\section{System, conventions and result}

Let $S_n$ denote the gas molecule $\mathrm{SiH}_{4-n}\mathrm{Cl}_n$, so that $n=0,\dots,4$ runs through silane, monochlorosilane, dichlorosilane, trichlorosilane and silicon tetrachloride. The four H or Cl atoms bound to a silicon atom are its ligands. The mole fractions $x_n$ are counted among the silicon-bearing molecules, leaving out any carrier gas, and $q$ is the chlorine share of all ligands:
\begin{equation}
\sum_{n=0}^{4}x_n=1,\qquad q=\frac14\sum_{n=0}^{4}n\,x_n,\qquad 0<q<1 .
\label{eq:q}
\end{equation}

Both derivations treat a closed, uniform ideal gas at temperature $T$ and volume $V$ whose molecules trade ligands with one another. Deposition of silicon and the formation or consumption of $\mathrm{H_2}$, HCl, $\mathrm{SiCl_2}$ and molecules with several silicon atoms are excluded by premise. The state to be found is therefore the equilibrium with respect to ligand exchange. Exchange conserves the number of molecules and the number of chlorine atoms, so the pressure and $q$ keep the values of the feed.

Five species with two conservation laws leave three independent reactions, which we write as $2S_n\rightleftharpoons S_{n-1}+S_{n+1}$:
\begin{align}
2\,\mathrm{SiH_3Cl}&\rightleftharpoons\mathrm{SiH_4}+\mathrm{SiH_2Cl_2} &&(n=1),\\
2\,\mathrm{SiH_2Cl_2}&\rightleftharpoons\mathrm{SiH_3Cl}+\mathrm{SiHCl_3} &&(n=2),\\
2\,\mathrm{SiHCl_3}&\rightleftharpoons\mathrm{SiH_2Cl_2}+\mathrm{SiCl_4} &&(n=3).
\end{align}
Their equilibrium constants are
\begin{equation}
K_n=\frac{x_{n-1}\,x_{n+1}}{x_n^2}.
\label{eq:Kdef}
\end{equation}
Each reaction has two molecules on either side, so $K_n$ has the same value in mole fractions, concentrations or partial pressures, and dilution cancels. Reaction energies are given per mole of reaction as written, and $R=N_Ak_B$ is the gas constant.

The random-redistribution limit is the case in which exchange changes neither the enthalpy nor any part of the entropy other than that of molecular symmetry and mixing. We shall show that the composition is then binomial,
\begin{equation}
x_n=\binom4n q^n(1-q)^{4-n},
\label{eq:binom}
\end{equation}
and that the equilibrium constants, marked with a superscript $0$ in this limit, are
\begin{equation}
K_1^0=\frac38,\qquad K_2^0=\frac49,\qquad K_3^0=\frac38 .
\label{eq:K0}
\end{equation}

\section{First derivation: the minimum of the free energy}

\subsection{Equilibrium composition}

Let $N_n$ be the number of molecules $S_n$ and $z_n$ the partition function of one such molecule in the volume $V$. The partition function of the ideal mixture is $\prod_n z_n^{N_n}/N_n!$. For large $N_n$, Stirling's formula gives the Helmholtz free energy
\begin{equation}
A=k_BT\sum_{n=0}^{4}N_n\left(\ln\frac{N_n}{z_n}-1\right).
\label{eq:A}
\end{equation}
Equilibrium is the minimum of $A$ at fixed $\sum N_n$ and fixed $\sum nN_n$. With Lagrange multipliers $a$ and $\ln\lambda$ for these two constraints, the condition for a stationary point is
\begin{equation}
\frac{1}{k_BT}\frac{\partial A}{\partial N_n}=\ln\frac{N_n}{z_n}=a+n\ln\lambda .
\end{equation}
Normalisation removes $a$ and leaves
\begin{equation}
x_n=\frac{z_n\lambda^n}{\sum_m z_m\lambda^m}.
\label{eq:xz}
\end{equation}
The matrix of second derivatives of $A$ is diagonal with positive entries $k_BT/N_n$, and the constraints are linear, so this point is the unique minimum. The mean of $n$ rises steadily from $0$ to $4$ as $\lambda$ goes from zero to infinity, because its derivative with respect to $\ln\lambda$ is the variance of $n$. Each $q$ therefore fixes one value of $\lambda$. When Eq.~\eqref{eq:xz} is inserted into Eq.~\eqref{eq:Kdef}, both $\lambda$ and the denominator cancel:
\begin{equation}
K_n=\frac{z_{n-1}\,z_{n+1}}{z_n^2}.
\label{eq:Kz}
\end{equation}

\subsection{Symmetry numbers}

We model each molecule as a silicon atom inside a tetrahedron of ligands, with like ligands in equivalent positions. Each element is taken as a single isotope, and rotation is treated classically. The integral over orientations then counts each distinct orientation $\sigma_n$ times, where the symmetry number $\sigma_n$ is the number of proper rotations that carry the molecule into itself.

A regular tetrahedron has twelve such rotations: the identity, eight turns by a third of a revolution about axes through the corners, and three half-turns about axes through the midpoints of opposite edges. The molecules $\mathrm{SiH_4}$ and $\mathrm{SiCl_4}$ keep all twelve. The molecules $\mathrm{SiH_3Cl}$ and $\mathrm{SiHCl_3}$ keep the identity and the two turns about the bond of the odd ligand. Dichlorosilane keeps the identity and the half-turn that swaps H with H and Cl with Cl. Hence
\begin{equation}
(\sigma_0,\dots,\sigma_4)=(12,3,2,3,12),\qquad
\sigma_n=\frac{n!\,(4-n)!}{2}=\frac{12}{\binom4n}.
\label{eq:sigma}
\end{equation}

We separate this factor from the rest of the partition function by writing
\begin{equation}
z_n=\frac{p^\circ V}{k_BT}\,\frac{e^{-g_n/RT}}{\sigma_n},
\label{eq:g}
\end{equation}
where $p^\circ$ is the standard pressure. The standard molar Gibbs energy of $S_n$ is then $g_n+RT\ln\sigma_n$, and $g_n$ contains the bond energies together with the remaining contributions of translation, rotation and vibration. The \emph{exchange free energy} of reaction $n$ is defined as
\begin{equation}
\Delta g_n=g_{n-1}+g_{n+1}-2g_n .
\end{equation}
Equation~\eqref{eq:Kz} now reads
\begin{equation}
K_n=K_n^0\,e^{-\Delta g_n/RT},\qquad K_n^0=\frac{\sigma_n^2}{\sigma_{n-1}\,\sigma_{n+1}} .
\label{eq:dep}
\end{equation}
The symmetry numbers give $K_2^0=2^2/(3\cdot3)=4/9$ and $K_1^0=K_3^0=3^2/(2\cdot12)=3/8$, which is Eq.~\eqref{eq:K0}.

\subsection{The random limit}

In the random limit all three $\Delta g_n$ vanish. A sequence whose second differences vanish is linear, so $g_n=g_0+n\delta$: replacing H by Cl changes $g_n$ by the same amount $\delta$ whatever the other three ligands are. Equations~\eqref{eq:xz}, \eqref{eq:sigma} and \eqref{eq:g} and the binomial theorem then give
\begin{equation}
x_n=\binom4n\frac{y^n}{(1+y)^4},\qquad y=\lambda\,e^{-\delta/RT}.
\end{equation}
The chlorine balance fixes $y$:
\begin{equation}
4q=\sum_n n\,x_n=y\frac{d}{dy}\ln(1+y)^4=\frac{4y}{1+y}.
\end{equation}
Thus $y/(1+y)=q$ and $1/(1+y)=1-q$, and Eq.~\eqref{eq:binom} follows. The increment $\delta$ has dropped out, so the Si--H and Si--Cl bonds need not be equally strong.

Conversely, a binomial composition inserted into Eq.~\eqref{eq:Kdef} gives $K_n=K_n^0$, and Eq.~\eqref{eq:dep} then gives $\Delta g_n=0$. The vanishing of the three exchange free energies is therefore necessary and sufficient for a binomial equilibrium.

\subsection{A molecular model with linear $g_n$}

Let the nuclei move classically on a single electronic surface, with potential energy
\begin{equation}
U=\sum_{i=1}^{4}u_{X_i}(r_i)+W .
\end{equation}
Here $r_i$ is the length of bond $i$, and $X_i$ is H or Cl. The bending energy $W$ depends on the four bond directions, is symmetric in them, has tetrahedral minima, and is the same function for all five species.

The momentum integral of an atom of mass $m_X$ contributes $\Lambda_X^{-3}$ to $z_n$, with $\Lambda_X=h/\sqrt{2\pi m_Xk_BT}$. The position of the silicon atom contributes $V$. Each bond length contributes $I_X=\int r^2e^{-u_X/k_BT}\,dr$, taken over the bonded range, and the directions contribute the integral $\Omega$ of $e^{-W/k_BT}$ over four solid angles. Dividing by the number of permutations of identical ligands gives
\begin{equation}
z_n=\frac{V\,\Omega}{\Lambda_{\mathrm{Si}}^3\;n!\,(4-n)!}
\left(\frac{I_{\mathrm H}}{\Lambda_{\mathrm H}^3}\right)^{4-n}
\left(\frac{I_{\mathrm{Cl}}}{\Lambda_{\mathrm{Cl}}^3}\right)^{n}.
\label{eq:model}
\end{equation}
Since $n!\,(4-n)!=2\sigma_n$, the product $\sigma_nz_n$ is a geometric sequence in $n$, and $g_n$ is linear. This model is in the random limit at every temperature, however much the two ligands differ in mass, bond length and bond energy.

\section{Second derivation: the kinetics of ligand swapping}

\subsection{Rate equations}

Take a hydrogen ligand on one molecule and a chlorine ligand on another. The premise of this route is that every such pair swaps with the same probability per unit time, $k/V$ with $k>0$, whatever other ligands the two molecules carry. The elementary step is
\begin{equation}
S_n+S_m\longrightarrow S_{n+1}+S_{m-1},
\label{eq:step}
\end{equation}
in which the first partner gives up H and the second gives up Cl. The first offers $4-n$ hydrogen ligands and the second offers $m$ chlorine ligands. With concentrations $c_n=Cx_n$, where $C$ is the total concentration of the five species, the number of steps per unit volume and time is
\begin{equation}
r_{nm}=k\,(4-n)\,m\,c_nc_m .
\label{eq:rate}
\end{equation}
No factor $1/2$ enters for $n=m$, because the two partners play different roles. Steps with $m=n+1$ return the same two species, and their gains and losses cancel in the balance below.

Now sum over the partner, using $\sum_m m\,c_m=4qC$ and $\sum_m(4-m)\,c_m=4(1-q)C$. A given molecule $S_n$ gains a chlorine ligand at the rate $4kCq(4-n)$ and loses one at the rate $4kC(1-q)n$. In the dimensionless time $\tau=4kCt$, the balance of gains and losses is
\begin{equation}
\frac{dx_n}{d\tau}=q(5-n)\,x_{n-1}+(1-q)(n+1)\,x_{n+1}-\bigl[q(4-n)+(1-q)n\bigr]x_n ,
\label{eq:master}
\end{equation}
with $x_{-1}=x_5=0$. Because $q$ is conserved, these equations are linear in the $x_n$ although every step is bimolecular.

\subsection{Solution for any feed}

Collect the five fractions in the polynomial $P(s,\tau)=\sum_n x_n(\tau)\,s^n$, where $s$ is an auxiliary variable, and let a prime denote $\partial/\partial s$. Multiply Eq.~\eqref{eq:master} by $s^n$ and sum over $n$. The first term gives $qs(4P-sP')$, the second gives $(1-q)P'$, and the loss term gives $-q(4P-sP')-(1-q)sP'$. Together they make
\begin{equation}
\frac{\partial P}{\partial\tau}=(s-1)\bigl(4qP-vP'\bigr),\qquad v=1-q+qs .
\label{eq:pde}
\end{equation}

Consider the five polynomials $\phi_j=(s-1)^j\,v^{4-j}$ with $j=0,\dots,4$. Since $v'=q$ and $v-q(s-1)=1$, the right side of Eq.~\eqref{eq:pde} acts on them as
\begin{equation}
(s-1)\bigl(4q\phi_j-v\phi_j'\bigr)=j\bigl[q(s-1)-v\bigr]\phi_j=-j\,\phi_j .
\end{equation}
Each $\phi_j$ has a zero of order $j$ at $s=1$, so the five are linearly independent and span the polynomials of degree at most four. The general solution is therefore
\begin{equation}
P(s,\tau)=\sum_{j=0}^{4}B_j\,e^{-j\tau}\phi_j(s),
\label{eq:modes}
\end{equation}
with constants $B_j$ set by the feed.

The two conditions of Eq.~\eqref{eq:q} determine two of these constants. Normalisation requires $P(1,\tau)=B_0=1$. The chlorine balance requires $P'(1,\tau)=4qB_0+B_1e^{-\tau}=4q$, so $B_1=0$. What remains is
\begin{equation}
P(s,\tau)=(1-q+qs)^4+\sum_{j=2}^{4}B_j\,e^{-j\tau}\phi_j(s).
\label{eq:relax}
\end{equation}
The sum decays at least as fast as $e^{-2\tau}$, and the coefficient of $s^n$ in the first term is Eq.~\eqref{eq:binom}. Every feed with the same $q$ thus relaxes to the same binomial composition.

\subsection{The equilibrium constants}

When this final composition is inserted into Eq.~\eqref{eq:Kdef}, the powers of $q$ and $1-q$ cancel and leave
\begin{equation}
K_n^0=\frac{\binom4{n-1}\binom4{n+1}}{\binom4n^2}=\frac{n(4-n)}{(5-n)(n+1)} .
\label{eq:Kkin}
\end{equation}
For $n=1,2,3$ this is $3/8$, $4/9$ and $3/8$, which is again Eq.~\eqref{eq:K0}.

By Eq.~\eqref{eq:rate}, the last numerator counts the H--Cl pairs that drive reaction $n$ forward, and the denominator counts those that drive it back. For dichlorosilane, two H on the first partner and two Cl on the second make four forward pairs. The three H of $\mathrm{SiH_3Cl}$ and the three Cl of $\mathrm{SiHCl_3}$ make nine backward pairs. For trichlorosilane, one H and three Cl make three forward pairs, while the two H of $\mathrm{SiH_2Cl_2}$ and the four Cl of $\mathrm{SiCl_4}$ make eight backward pairs.

\section{What each route assumes}

\subsection{The free-energy route}

Beyond the closed ideal gas and the restriction to five species, the first route assumes that exchange has reached equilibrium, that the molecules have the symmetry numbers of Eq.~\eqref{eq:sigma}, and that $g_n$ is linear in $n$. It uses no mechanism, so its result is the same whether ligands are exchanged in the gas or on a wall that stores no material. It gives no time scale. Equation~\eqref{eq:dep} was obtained before linearity was imposed, so it also holds outside the random limit.

Linearity is a condition on a free energy, $\Delta g_n=\Delta h_n-T\Delta s_n$, where $\Delta h_n$ is the reaction enthalpy and $\Delta s_n$ is the standard reaction entropy less its symmetry part $R\ln K_n^0$. Athermal exchange means $\Delta h_n=0$, and the random limit requires $\Delta s_n=0$ as well.

A variant of the model of Eq.~\eqref{eq:model} shows that the second condition is a separate one. The four bond directions have eight angles, of which three describe overall rotation and five describe bending. Treat the bending in the harmonic approximation, and multiply $W$ by a constant factor $f$ for dichlorosilane alone. Each of its five Gaussian bending integrals changes by $f^{-1/2}$, so $z_2$ changes by $f^{-5/2}$. By equipartition the mean bending energy stays at $\tfrac52k_BT$, and all three reactions remain athermal. Yet Eq.~\eqref{eq:Kz} gives
\begin{equation}
K_2=\tfrac49\,f^5,\qquad \Delta g_2=-5RT\ln f .
\end{equation}
For an assumed $f=1.1$, this athermal model has $K_2=0.716$ in place of $K_2^0=0.444$.

\subsection{The kinetic route}

The second route assumes well-mixed binary mass action, one swap per step, and a single constant coefficient $k$ for all H--Cl pairs. It uses no partition function and no molecular geometry beyond the count of four equivalent ligands. It proves that the binomial state is reached and gives the time scale in terms of $kC$, but it does not supply the value of $k$.

To compare the two sets of premises, let each step in Eq.~\eqref{eq:step} have its own coefficient $k_{nm}$. At thermal equilibrium, detailed balance requires $r_{nn}=r_{n-1,n+1}$. With Eqs.~\eqref{eq:rate}, \eqref{eq:Kkin} and \eqref{eq:dep} this becomes
\begin{equation}
\frac{k_{nn}}{k_{n-1,n+1}}=\frac{K_n}{K_n^0}=e^{-\Delta g_n/RT}.
\end{equation}
A single $k$ therefore implies $\Delta g_n=0$: the kinetic premise implies the thermodynamic one.

The converse does not hold. The reverse of step $(n,m)$ is step $(m-1,n+1)$, and the binomial coefficients obey
\begin{equation}
(4-n)\,m\binom4n\binom4m=(5-m)(n+1)\binom4{m-1}\binom4{n+1}.
\end{equation}
The binomial composition thus balances every step whenever $k_{nm}=k_{m-1,n+1}$, even if different steps have different coefficients. Doubling both $k_{04}$ and $k_{31}$, for example, doubles the initial rate at which $\mathrm{SiH_4}$ reacts with $\mathrm{SiCl_4}$ and leaves the equilibrium unchanged. A binomial equilibrium is consequently no proof of the time dependence in Eq.~\eqref{eq:relax}.

\section{Silane and silicon tetrachloride at 500\,$^\circ$C}

\subsection{The random mixture and its formation}

A feed of $\mathrm{SiH_4}$ and $\mathrm{SiCl_4}$ has $P(s,0)=(1-q)+qs^4$. Write $1=[v-q(s-1)]^4$ in the first term and $s=v+(1-q)(s-1)$ in the second. By Eq.~\eqref{eq:modes}, each factor $s-1$ in the expansion acquires a factor $e^{-\tau}$, so
\begin{equation}
P=(1-q)\bigl[v-q(s-1)e^{-\tau}\bigr]^4+q\bigl[v+(1-q)(s-1)e^{-\tau}\bigr]^4 .
\end{equation}
For equal amounts of the two gases, $q=0.5$, the coefficients of the powers of $s$ are
\begin{align}
x_0=x_4&=\tfrac1{16}\bigl(1+6e^{-2\tau}+e^{-4\tau}\bigr),\\
x_1=x_3&=\tfrac14\bigl(1-e^{-4\tau}\bigr),\\
x_2&=\tfrac38\bigl(1-e^{-2\tau}\bigr)^2 .
\end{align}
At short times $x_1\simeq\tau$ and $x_2\simeq\tfrac32\tau^2$, because dichlorosilane is two swaps away from either feed gas. It reaches a fraction $\theta$ of its final value at $\tau=-\tfrac12\ln(1-\sqrt\theta)$, which is $1.84$ for $\theta=0.95$.

The final fractions stand in the ratio $1:4:6:4:1$. The dichlorosilane fraction $6q^2(1-q)^2$ is greatest at $q=1/2$, so $3/8$ is the largest equilibrium share that any feed can give in the random limit.

The plot below shows how the equimolar feed, $q=0.5$, relaxes to the binomial fractions $1/16$, $1/4$ and $3/8$. As the feed gases are consumed, $x_1=x_3$ rises linearly and levels off first, while the dichlorosilane fraction $x_2$ starts quadratically and overtakes it. The vertical line marks $\tau=1.84$, where $x_2$ has reached the fraction $\theta=0.95$ of its final value.

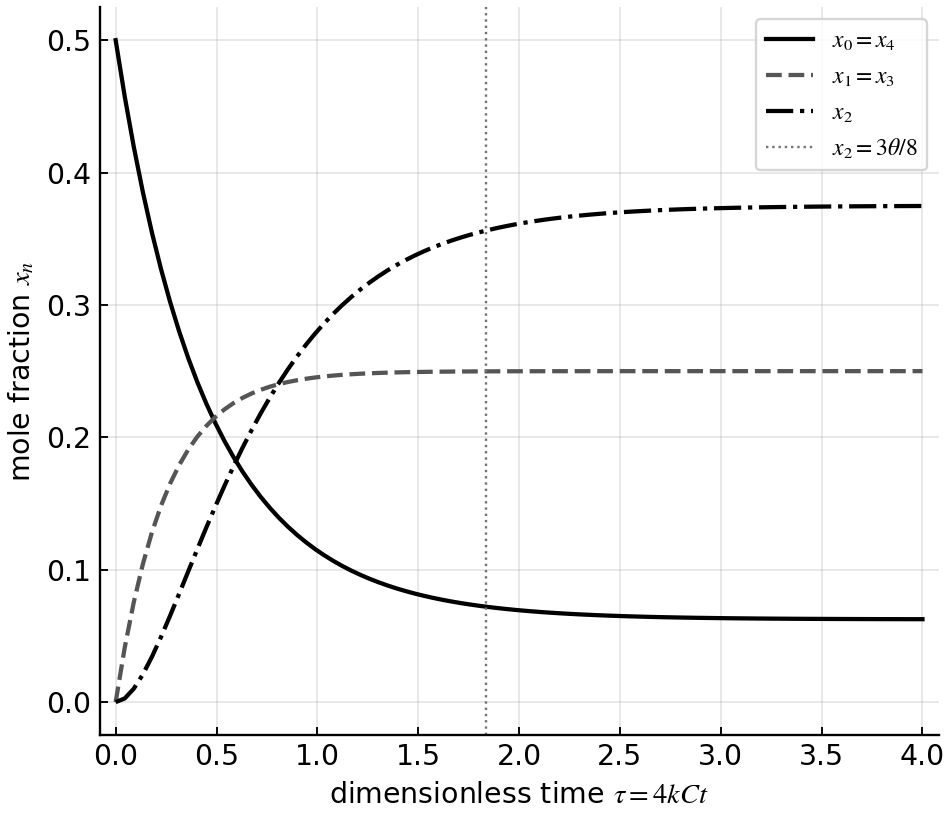

The standard Gibbs energy of reaction follows from Eq.~\eqref{eq:dep}:
\begin{equation}
\Delta_rG_n^\circ=-RT\ln K_n=-RT\ln K_n^0+\Delta g_n .
\end{equation}
At $T=773.15$~K the symmetry term $-RT\ln K_n^0$ is $5.21$~kJ/mol for $n=2$ and $6.31$~kJ/mol for $n=1$ and $n=3$. Even random exchange thus has a positive $\Delta_rG_n^\circ$ of this size, and the symmetry term has to be subtracted from $\Delta_rG_n^\circ$ to obtain the exchange free energy.

\subsection{A model departure}

Let each of the $n(n-1)/2$ pairs of chlorine ligands within a molecule add a molar free energy $w$:
\begin{equation}
g_n=g_0+n\delta+\tfrac12 n(n-1)\,w .
\end{equation}
The second difference gives $\Delta g_n=w$ for all three reactions. Since $n(n-1)=(n-2)^2+3n-4$, the terms linear in $n$ can be absorbed into $\lambda$ in Eq.~\eqref{eq:xz}. The choice of $\lambda$ that cancels them gives
\begin{equation}
x_n\propto\binom4n\exp\left[-\frac{w\,(n-2)^2}{2RT}\right].
\end{equation}
These weights are symmetric about $n=2$, so they have $q=1/2$ and, by uniqueness, are the equilibrium of the equimolar feed. The table gives the model's results at 500\,$^\circ$C, where $RT=6.43$~kJ/mol, for assumed values $w=\pm2$~kJ/mol.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $w<0$ & $w=0$ & $w>0$\\
\hline
$x_0=x_4$ & 0.0977 & 0.0625 & 0.0386\\
$x_1=x_3$ & 0.2450 & 0.2500 & 0.2459\\
$x_2$ & 0.3146 & 0.3750 & 0.4310\\
$K_2$ & 0.607 & 0.444 & 0.326\\
$K_1=K_3$ & 0.512 & 0.375 & 0.275\\
\hline
\end{tabular}
\end{center}

The positive value of $w$ raises the dichlorosilane fraction and lowers those of the two feed gases, and the negative value does the reverse.

\subsection{Exchange free energies from a composition}

Solving Eq.~\eqref{eq:dep} for $\Delta g_n$ turns an equilibrium composition into exchange free energies:
\begin{equation}
\Delta g_n=-RT\ln\left(\frac{x_{n-1}\,x_{n+1}}{K_n^0\,x_n^2}\right).
\label{eq:invert}
\end{equation}
Take a made-up analysis of the equilibrated mixture at 500\,$^\circ$C, with $x_0=x_4=0.04$, $x_1=x_3=0.25$ and $x_2=0.42$. It gives $K_2=0.354$ and $K_1=K_3=0.269$, and hence $\Delta g_2=1.46$~kJ/mol and $\Delta g_1=\Delta g_3=2.14$~kJ/mol.

Suppose that the amount of each species is determined with an independent relative standard error $\varepsilon$. The logarithms of the three amounts enter Eq.~\eqref{eq:invert} with weights $1$, $1$ and $-2$, so to first order the standard error of $\Delta g_n$ is $\sqrt6\,RT\varepsilon$. For $\varepsilon=0.02$ this is $0.315$~kJ/mol, and both departures exceed three times that error.

An analysis at one temperature does not separate enthalpy from entropy. Since $K_n^0$ is independent of temperature, the van 't Hoff equation supplies the separation from analyses over a range of temperatures:
\begin{equation}
\Delta h_n=-R\,\frac{d\ln K_n}{d(1/T)},\qquad
\Delta s_n=R\ln\frac{K_n}{K_n^0}+\frac{\Delta h_n}{T}.
\end{equation}
Constants $K_n$ that do not change with temperature establish athermal exchange, and they establish the random limit if they also take the values $3/8$, $4/9$ and $3/8$.